# How far can you trust the straight line?

Stress shifts the energies of a semiconductor's conduction valleys, electrons move into the lower ones, and the mobility changes. The curves come from a model with four L valleys, as in germanium, at 350 K. It counts only this transfer: the effective masses and the scattering time stay fixed. The linear formula keeps only the slope at zero stress.

## Finding the range

**1. You accept a 10 % error in the predicted gain. What stress $X$ may you apply?**

Go up the dotted vertical line in panel (c) and read where it meets each pair of curves. For stress along [110], the limits are about $\pm0.46$ GPa. For stress along [111], they are only about $\pm0.12$ GPa. The same kind of formula, in the same crystal, has a range nearly four times wider for one load than for the other.

**2. You now tighten the tolerance from 10 % to 2.5 %. How much of each range survives?**

About half for [110], but only a quarter for [111]. Check this at 2.5 % in panel (c), where the salmon curves open like a parabola on its side and the blue ones like a wedge.

The cause is how the valleys split. Stress along [110] separates them two against two. Reversing the stress swaps the pairs, so the gain only changes sign. The ratio in panel (b) is then the same for $+X$ and $-X$, and its deviation from 1 starts as $X^2$. A quarter of the error therefore means half the stress.

Stress along [111] separates one valley from three. Reversing it gives no mirror image, so the deviation starts in proportion to $X$, and a quarter of the error means a quarter of the stress.

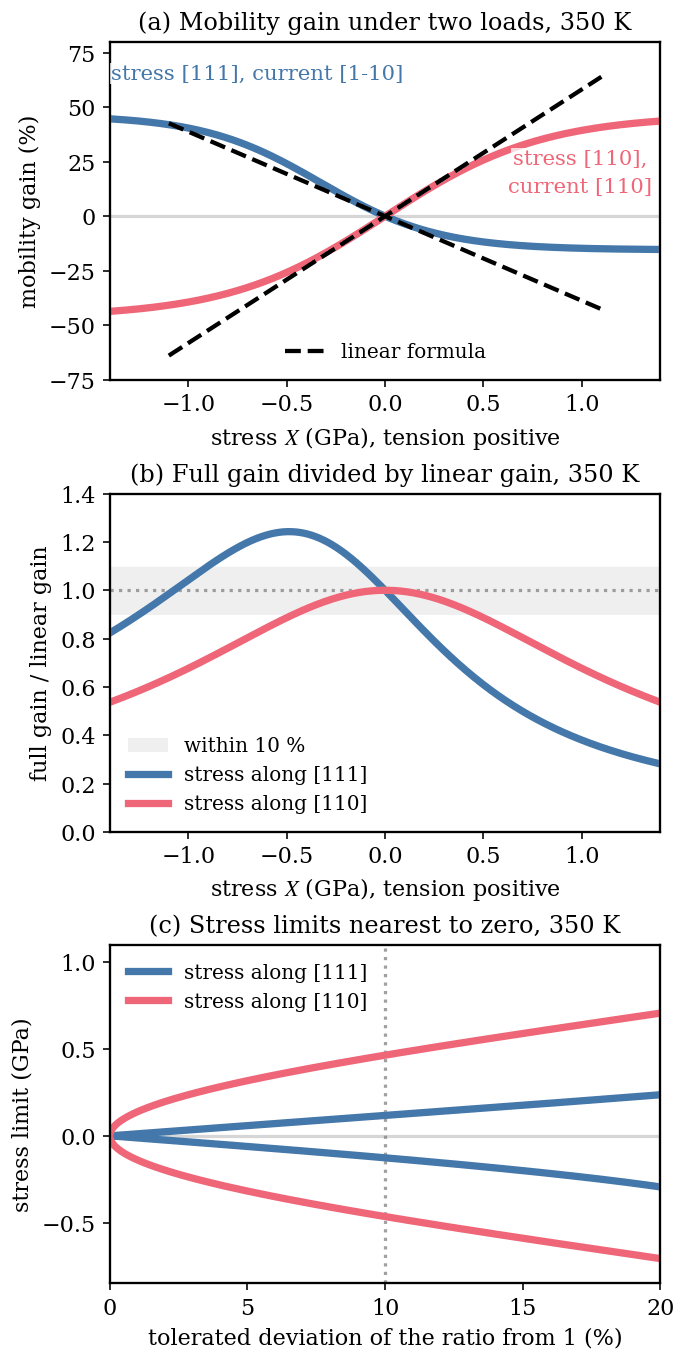

## Using it with care

**3. Follow the blue curve in panel (b) to the left, over its peak and down to the dotted line at 1. Is the linear formula reliable again there?**

It gives the right gain, but the wrong response to any further stress. Find the same place in panel (a), where the blue curve meets its dashed line. From $-1.0$ to $-1.4$ GPa the curve climbs only from 40.4 % to 44.6 %, or

$$\frac{4.2}{0.4}\approx 11\ \text{percentage points per GPa}.$$

The dashed line climbs by about 39 points per GPa, more than three times as fast.

The meeting point comes from two errors that cancel. Compression lowers the single [111] valley, which holds a quarter of the electrons at zero stress and can gain the other three quarters. At first it fills faster than the straight line predicts, which lifts the ratio above 1. Later few electrons are left to move, and the curve flattens. Between the two regimes it has to cross the line. This is why panel (c) shows only the limits nearest to zero.

**4. The sample is cooled to 175 K. What happens to the 10 % limits, and to the gains reached at them?**

The share of electrons in each valley depends on the valley splitting divided by $k_BT$, where $k_B$ is Boltzmann's constant and $T$ the temperature. The splitting is proportional to $X$, so only $X/T$ matters. Halving $T$ halves the limits:

- [110]: about $\pm0.23$ GPa
- [111]: about $\pm0.06$ GPa

The gains at these limits do not change, because $X/T$ is the same as before. You can therefore read them from the 350 K curves in panel (a), at the limits found in question 1. The salmon curve gives a change of a little under 25 %, the blue one only 4 to 5 %.

Within this model, that makes a rule that holds at any temperature for the two pairings of stress and current in panel (a). For 10 % accuracy, use the line for [110] stress with current along [110] until the mobility has changed by nearly a quarter, and for [111] stress with current along [1-10] only until it has changed by about a twenty-fifth. Another current direction rescales the curve and its line alike, so the stress limits stay, but the gains reached at them can differ.

A run of the calculation behind this needed 0.03 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
